Let I(K,L) be the current along a mesh edge from node K to node L, and let w be a nodal weight equal to 1 on contact C and 0 on the other contacts. The attempt in comment 4 sums I(K,L)[w(K) − w(L)] over every node K and every neighbour L of K. That attempt is wrong, and so is the collector current it yields in comment 6: it counts each edge twice.

1. Beside "edge current"

The mesh is a finite graph, and an edge is an unordered pair of distinct neighbouring nodes. I(K,L) is the conventional current, electrons plus holes, that crosses the face between the control volumes of K and L in the direction from K to L. It includes the face area and is measured in amperes. What leaves one control volume through a face enters the other:

I(L,K) = −I(K,L).   (1)

Three sums are needed. Σ_K runs over all nodes. Σ_L runs over the neighbours of the node K in hand. Σ_edges takes each edge once, with either end named K. The net current that node K sends into its edges is

D(K) = Σ_L I(K,L).

2. Beside "conserved at each free node"

Each node either belongs to one contact or is free, and no current crosses the device boundary outside the contacts. Let q be the elementary charge, Ω(K) the control volume, and U(K) the net recombination rate, taken to be the same for electrons and holes. In the steady state the continuity equations are div Jₙ = qU and div Jₚ = −qU. Their discrete forms at a free node are

Σ_L Iₙ(K,L) = qU(K)Ω(K),   Σ_L Iₚ(K,L) = −qU(K)Ω(K).

Recombination cancels in the total current I = Iₙ + Iₚ, so

D(K) = 0 at every free node.   (2)

3. Beside "the current entering contact C"

The terminal current I_C is positive when conventional current flows from the external circuit into the device. In the steady state the wire supplies what the nodes of the contact send into their edges:

I_C = sum of D(K) over the nodes K of C.   (3)

Call a weight admissible for C if w = 1 on all nodes of C and w = 0 on all nodes of the other contacts. Its values at the free nodes are arbitrary real numbers.

4. The attempt (wrong)

Take an admissible weight. The free nodes have D = 0 and the other contacts have w = 0, so

I_C = Σ_K w(K)D(K).   (A)

Insert the definition of D:

I_C = Σ_K Σ_L w(K)I(K,L).   (B)

By (1), the edge joining K and L contributes

w(K)I(K,L) + w(L)I(L,K) = I(K,L)[w(K) − w(L)].   (C)

Put this contribution in as the summand of (B), and write a tilde for the outcome:

Ĩ_C = Σ_K Σ_L I(K,L)[w(K) − w(L)].   (D, wrong)

5. Beside "the IGBT in the on state"

Take a coarse model of a silicon insulated-gate bipolar transistor. The collector C, emitter E and gate G are one node each. Three free nodes lie in the n-type base: 1 next to the collector junction, 2 at the end of the channel, and 3 next to the p-type body. Each node has a voltage φ, with φ(C) = V_C = 2 V and φ(E) = 0, and the temperature is T = 300 K. The edge laws and their parameters are assumed, so all currents below are the model's and are not data for silicon or for a real device.

The edge C–1 is the collector junction. With Boltzmann's constant k, the thermal voltage V_T = kT/q and an assumed saturation current Iₛ = 10⁻¹² A, it carries

I(C,1) = Iₛ[exp((V_C − φ(1))/V_T) − 1].

The edge G–2 crosses the gate oxide and carries no steady current. The gate acts through the value assumed for the channel conductance. The other five edges obey I(K,L) = g(K,L)[φ(K) − φ(L)], with these assumed conductances:

base, towards the channel: g(1,2) = 60 S
base, towards the body: g(1,3) = 40 S
base, lateral: g(2,3) = 20 S
channel: g(2,E) = 100 S
path through the body: g(3,E) = 25 S

Put s₂ = g(1,2) + g(2,3) + g(2,E), s₃ = g(1,3) + g(2,3) + g(3,E) and Δ = s₂s₃ − g(2,3)². Condition (2) at nodes 2 and 3 gives φ(2) = a₂φ(1) and φ(3) = a₃φ(1), where

a₂ = [g(1,2)s₃ + g(1,3)g(2,3)]/Δ,
a₃ = [g(1,3)s₂ + g(1,2)g(2,3)]/Δ.

The two edges that end at the emitter then carry γφ(1) together, with γ = g(2,E)a₂ + g(3,E)a₃ = 53.7 S. Adding (2) over the three free nodes shows that this equals the junction current i = I(C,1). Hence i is the root of

V_C = i/γ + V_T ln(1 + i/Iₛ).   (4)

The right side increases with i, so the root is unique. It gives φ(1) = 1.178 V, φ(2) = 0.467 V and φ(3) = 0.664 V, which fix every edge current.

6. The wrong answer

Choose w = 1 on C, w = 0 on E and G, and w = 3/4, 1/2, 1/4 at nodes 1, 2, 3. Formula (D) returns

Ĩ_C = 126.55 A.   (wrong)

Two checks fail to expose it. The first is to change the weight: with w = 0 at all free nodes (D) gives 126.55 A, and with w = 1 at all free nodes it gives 126.55 A. The second is to add the terminal currents: with weights admissible for E and for G, (D) gives -126.55 A at the emitter and zero at the gate, and the three currents sum to zero. Both checks are homogeneous in the currents, so a common factor passes through them undetected.

7. The symptom

The collector has a single edge, so definition (3) can be read off directly: I_C = I(C,1) = 63.27 A. According to (D), the wire delivers 126.55 A to a node that passes on 63.27 A. Charge would pile up there, which contradicts the steady state.

The power shows the same mismatch. Current times voltage drop, added over the junction and the five conductances, is 126.5 W. The supply would deliver V_C Ĩ_C = 253.1 W.

The smallest mesh isolates the factor. Join two contacts by one conductance g and apply a voltage V to C. Formula (D) has the term (gV)(1 − 0) from C and the term (−gV)(0 − 1) from the other contact. It returns 2gV, where Ohm's law gives gV.

8. The faulty line

Lines (A), (B) and (C) are correct. The fault is the step to (D). The double sum in (B) runs over ordered pairs, so each edge appears in it as (K,L) and again as (L,K). Line (C) has already merged those two terms into one. Once they are merged, the sum has to run over edges, but (D) still runs over ordered pairs. In the model it adds fourteen terms where seven belong.

The extra terms do not cancel. Reversing an edge changes the sign of the current and the sign of the weight difference, so

I(L,K)[w(L) − w(K)] = I(K,L)[w(K) − w(L)].   (5)

Each edge therefore enters (D) twice with the same value. Equation (5) also shows that Σ_edges of this product does not depend on which end of an edge is named K.

9. The mended derivation

Let w be any nodal function, admissible or not. Group the ordered pairs in Σ_K Σ_L w(K)I(K,L) two by two, one group for each edge, and apply (C) to each group:

Σ_K w(K)D(K) = Σ_edges I(K,L)[w(K) − w(L)].   (6)

This is summation by parts on a graph, and it rests on (1) alone. Now let w be admissible for C and split the left side by the kind of node. The free nodes give zero by (2). The other contacts give zero because w vanishes there. The nodes of C have w = 1 and give I_C by (3). Therefore

I_C = Σ_edges I(K,L)[w(K) − w(L)].   (7)

By (5), the same result written as a sum over nodes and neighbours is

I_C = ½ Σ_K Σ_L I(K,L)[w(K) − w(L)],

and the factor ½ is what (D) lacks. An edge with both ends on the same contact drops out of (7), since its weight difference is zero. An edge that joins C directly to another contact stays in.

The premises were a finite graph, the antisymmetry (1), the steady conservation law (2), contacts with no node in common, and an admissible weight. No relation between current and voltage was used, so (7) holds for nonlinear edges such as the collector junction.

With the weight of comment 6, the seven terms are:

| Edge K–L | I(K,L) in A | w(K) − w(L) | Product in A |
|---|---|---|---|
| C–1 | 63.27 | 1/4 | 15.82 |
| 1–2 | 42.71 | 1/4 | 10.68 |
| 1–3 | 20.56 | 1/2 | 10.28 |
| 2–3 | -3.95 | 1/4 | -0.99 |
| 2–E | 46.66 | 1/2 | 23.33 |
| 3–E | 16.61 | 1/4 | 4.15 |
| G–2 | 0 | −1/2 | 0 |

They add up to I_C = 63.27 A, the junction current of comment 7.

10. Beside "for any w"

By (6), the value of w at a free node enters the edge sum multiplied by D at that node. The freedom to choose w is thus the conservation law itself. If an unfinished iteration leaves residuals D(K) = r(K) at the free nodes, and I_C is still defined by (3), then (6) gives

Σ_edges I(K,L)[w(K) − w(L)] = I_C + Σ_free w(K)r(K),

where Σ_free runs over the free nodes. This separates two faults. A discrepancy caused by residuals changes with the weight and vanishes with the residuals. The discrepancy caused by double counting persists when the residuals are zero, and is then the same for every admissible weight.

The same identity applies to the electron current alone, with r(K) = qU(K)Ω(K) from comment 2. Its edge sum depends on the weight at every free node where U is nonzero, which is why (7) is stated for the total current.

11. Beside "the contact currents sum to zero"

Put w = 1 at every node in (6). Every difference on the right vanishes. On the left the free nodes give zero and each contact X gives its current I_X, so

Σ_X I_X = 0.

In the model the gate current is zero, and hence I_E = −I_C.

Next put w = φ in (6), with each contact X held at a single voltage V_X:

Σ_edges I(K,L)[φ(K) − φ(L)] = Σ_X V_X I_X.

This is the power balance used in comment 7. With the mended current, V_C I_C = 126.5 W, equal to the sum over the junction and the conductances.

12. The size of the error

Equations (5) and (7) give Ĩ_C = 2I_C on every mesh that meets the premises, so refining the mesh leaves the factor unchanged. At V_C = 2 V the model's collector current is reported as 126.55 A in place of 63.27 A. The excess is 63.27 A, or 100 %, and the conduction loss at this voltage is overstated by the same percentage.

At a prescribed current the error has the opposite sign. Write V(i) for the right side of (4). The wrong characteristic reaches a current I₀ when the true current is I₀/2, so it reports the on-state voltage V(I₀/2) in place of V(I₀). The shortfall is

δV = V(I₀) − V(I₀/2) = I₀/(2γ) + V_T ln[(Iₛ + I₀)/(Iₛ + I₀/2)].

For I₀ = 50 A the wrong characteristic gives 1.263 V and the mended one gives 1.747 V. The model's on-state voltage is understated by 0.484 V, or 27.7 %, and its conduction loss at that current comes out as 63.2 W in place of 87.3 W.

The wrong characteristic is twice as high as the mended one at every voltage, and so it reaches a given current at a lower voltage. Both curves show the model's collector current against V_C, obtained from (4) with T = 300 K, Iₛ = 10⁻¹² A and γ = 53.7 S held fixed. Their gap along the vertical line at 2 V is the excess of 63.27 A, and their gap along the horizontal line at I₀ = 50 A is the shortfall δV = 0.484 V.

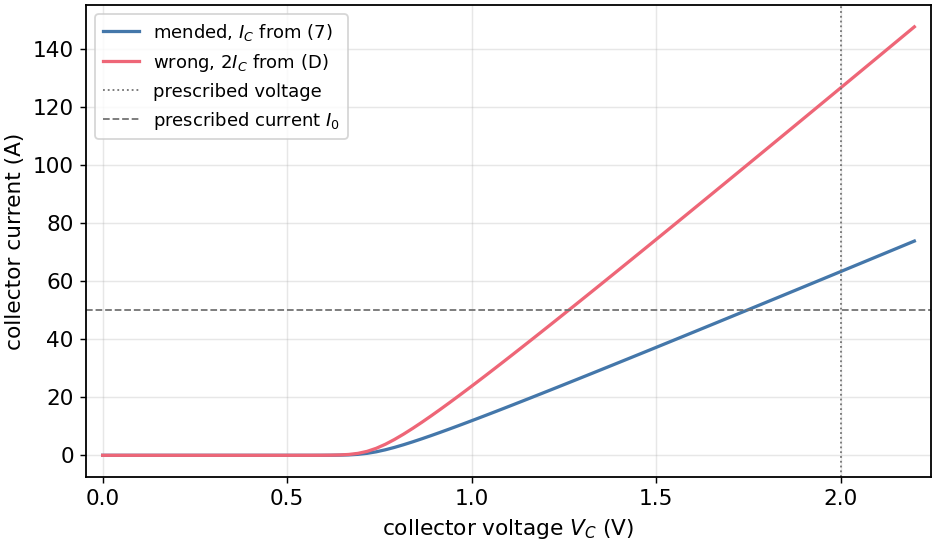

